Dear colleague,

Along a monotonic drop beyond the barrier top, the normalized density and mean velocity of collisionless electrons injected by a nondegenerate source depend on one number, the local energy drop in units of $kT$.

**Premises and scales.** Take steady, classical, collisionless motion along $x$ in one parabolic subband of constant mass $m$, with separable transverse motion. The subband edge falls monotonically by $\Delta(x)$ from the barrier top at $x=0$. The source injects a nondegenerate half-Maxwellian $f=Ae^{-s^2}$, with $s=v_x\sqrt{m/2kT}>0$, density $n_0$ and mean velocity $v_T=\sqrt{2kT/\pi m}$. The drain absorbs arriving electrons; I add its emission below.

From $m$, $kT$, $\Delta$ and the channel length $L$ you can form one independent dimensionless group, $\phi=\Delta/kT$. Velocities scale as $v_T$ and times as $L/v_T$.

**Solution.** Liouville's theorem and energy conservation give $f=Ae^{\phi-s^2}$ for $s>\sqrt\phi$, and zero otherwise. Integration over $s$ and conservation of the flux $n_0v_T$ yield

$$\frac{n}{n_0}=g(\phi)=e^\phi\operatorname{erfc}\sqrt\phi,\qquad \bar v=\frac{v_T}{g(\phi)}.$$

The density ratio is independent of mass and profile shape.

**Small drop.** Expanding for $\phi\ll1$,

$$g=1-2\sqrt{\phi/\pi}+\phi+\dots,\qquad \frac{\bar v}{v_T}=1+2\sqrt{\phi/\pi}+\left(\frac4\pi-1\right)\phi+\dots$$

The square root comes from the emptied interval $0<s<\sqrt\phi$.

**Large drop.** Substitute $s^2=\phi+t$ and expand asymptotically in $t/\phi$:

$$g=\frac1{\sqrt\pi}\int_0^\infty\frac{e^{-t}\,dt}{\sqrt{\phi+t}}\simeq\frac{1-1/(2\phi)}{\sqrt{\pi\phi}},\qquad \bar v\simeq\sqrt{\frac{2\Delta}{m}}\left(1+\frac1{2\phi}\right).$$

The leading velocity is that of free fall, independent of temperature. It crosses the small-drop limit $v_T$ at $\phi=1/\pi$.

The mean velocity bends smoothly from $v_T$ toward free fall and stays above both limits; where they cross, it is already 1.71 times either one. The figure shows $\bar v/v_T=1/g(\phi)$ and the free-fall value $\sqrt{\pi\phi}$ against $\phi$ on logarithmic axes. In these units you can use the same curve for any mass, temperature and monotonic profile.

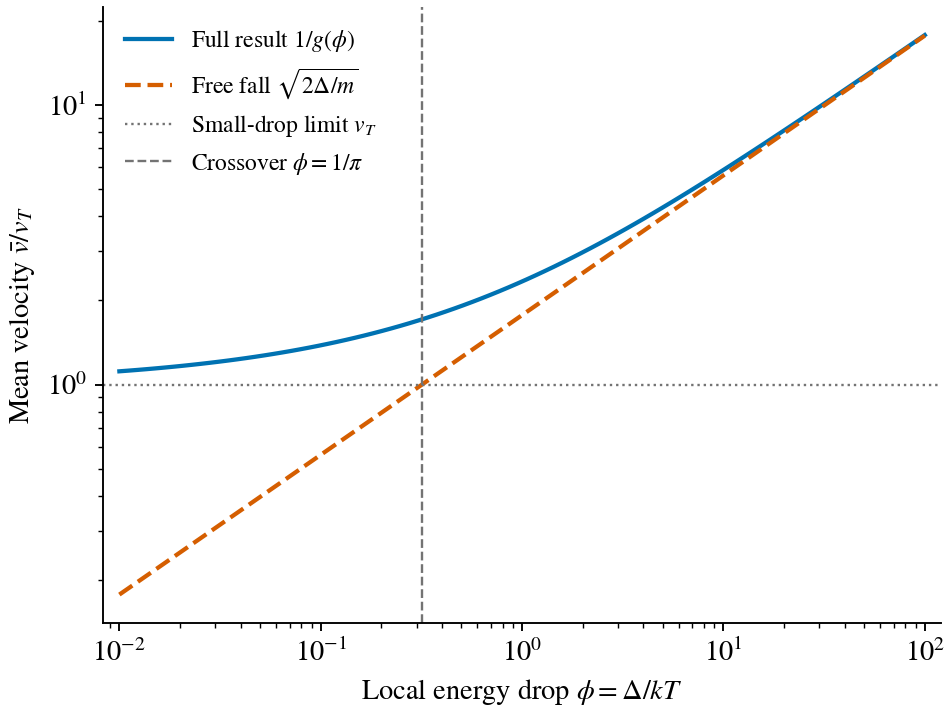

**Transit time.** Assume a linear drop totalling $qV_D$ over $L$, with $q$ the elementary charge and $V_D$ the drain bias, and put $u=qV_D/kT$. Since $g'=g-1/\sqrt{\pi\phi}$,

$$\tau=\int_0^L\frac{dx}{\bar v}=\frac{L}{v_T}\,\frac{g(u)-1+2\sqrt{u/\pi}}{u}.$$

With $v_b=\sqrt{2qV_D/m}$, the limits are

$$\tau\simeq\frac L{v_T}\left(1-\frac43\sqrt{\frac u\pi}\right)\quad(u\ll1),\qquad \tau\simeq\frac{2L}{v_b}\left(1-\frac12\sqrt{\frac\pi u}\right)\quad(u\gg1).$$

**Drain emission.** A nondegenerate drain at the same temperature, with chemical potential lower by $qV_D$, fills the remaining states $s<\sqrt\phi$, including those reflected by the barrier, with $f=Ae^{\phi-u-s^2}$. It adds the density

$$n_D=n_0e^{\phi-u}\left(2-\operatorname{erfc}\sqrt\phi\right).$$

The ratio $n_D/n$ rises with $\phi$ and reaches one at $\phi_D$, where $\operatorname{erfc}\sqrt{\phi_D}=2/(1+e^u)$. Hence $\phi_D\simeq\pi u^2/16$ at small bias and $\phi_D\simeq u-\ln(2\sqrt{\pi u})$ at large bias. You may read $n$ as the total density where $n_D\ll n$.

**Your nanosheet.** I model the silicon sheet with $L$ = 10 nm, $V_D$ = 0.6 V, $T$ = 300 K, the linear profile and an assumed mass of 0.2 electron masses. This model has $u$ = 23.2 and $v_T$ = 1.20 × 10⁷ cm/s. For its source electrons:

| Point | $\phi$ | $x$ (nm) | $n/n_0$ | $\bar v$ (cm/s) |
|---|---|---|---|---|
| Velocity crossover | 0.318 | 0.137 | 0.584 | 2.06 × 10⁷ |
| Half density | 0.591 | 0.255 | 1/2 | 2.41 × 10⁷ |
| $n_D=n$ | 20.4 | 8.79 | 0.122 | 9.86 × 10⁷ |
| Drain end | 23.2 | 10 | 0.115 | 1.05 × 10⁸ |

Drain electrons outnumber source electrons over the last 1.2 nm. The exit velocity exceeds $v_b$ by 2.1%, whereas $\tau$ = 16.3 fs falls short of $2L/v_b$ by 16%. The transit time retains the larger thermal correction, of order $u^{-1/2}$ against $u^{-1}$ for the exit velocity.